Let's get an energy out of a picture that has no energy axis. These are the lowest electron states across four silicon-like fins, solved numerically with impenetrable walls. Every fin carries the same uniformly smeared acceptor charge, $10^{18}$ per cm³. That charge repels the electron, so its potential energy is a hump centred in the fin:

$$U(x) = -Kx^2,\qquad K = 0.773\ \text{meV/nm}^2 .$$

Here $x$ is the distance from the centre, and each fin's energy zero is the top of its own hump. Now look at the black dots, where the curves change the sense of their bending.

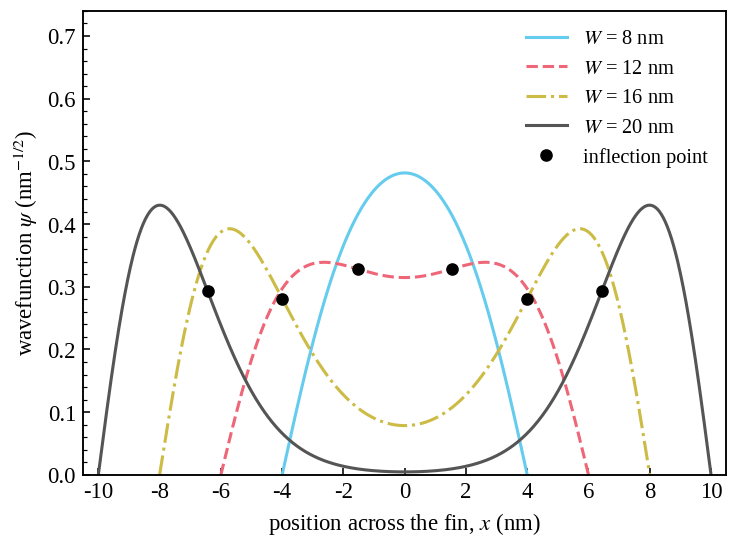

The Schrödinger equation says that $\psi''$ is proportional to $(U-E)\,\psi$. At a dot the curvature is zero but $\psi$ is not, so $E$ must equal $U$ right there. Each dot marks a classical turning point, and its position gives us the level.

Take the yellow curve. Its right-hand dot sits at 4.0 nm, so

$$E = -0.773 \times 4.0^2 \approx -12.4\ \text{meV}.$$

If you misread the dot by 0.1 nm, you are off by about 0.6 meV. Notice what we didn't need: neither the mass nor the height of the curve. The mass helps decide where the dot falls, but once you can see the dot, the potential alone converts it into an energy.

Now do the grey curve yourselves. Drop a line from its right-hand dot to the axis, square the position, and multiply by $K$. You should land near −32 meV.

And the blue curve? It has no dot. It bends towards the axis all the way across, so its level lies above the top of the hump: $E$ is positive. Somewhere between 8 and 12 nm of width, then, the lowest level passes through the hump top.

One more quantity, while you have your finger on the dots. Measure from each outer curve's right-hand dot to its own wall. That is the strip where the electron is classically allowed. For yellow it is 4 nm. For grey, in the wider fin, it is shorter.

The reason is the slope of the hump, $2K|x|$, which grows all the way out. A wider fin has a steeper potential at its wall, and the electron is squeezed harder against it. You can put a number on that squeeze by measuring the level from the potential at the wall. Yellow sits $0.773 \times (8^2 - 4.0^2) \approx 37$ meV above it. Put in your grey reading, with the wall at 10 nm, and you get about 45 meV. In this pair, the wider fin confines its electron more tightly.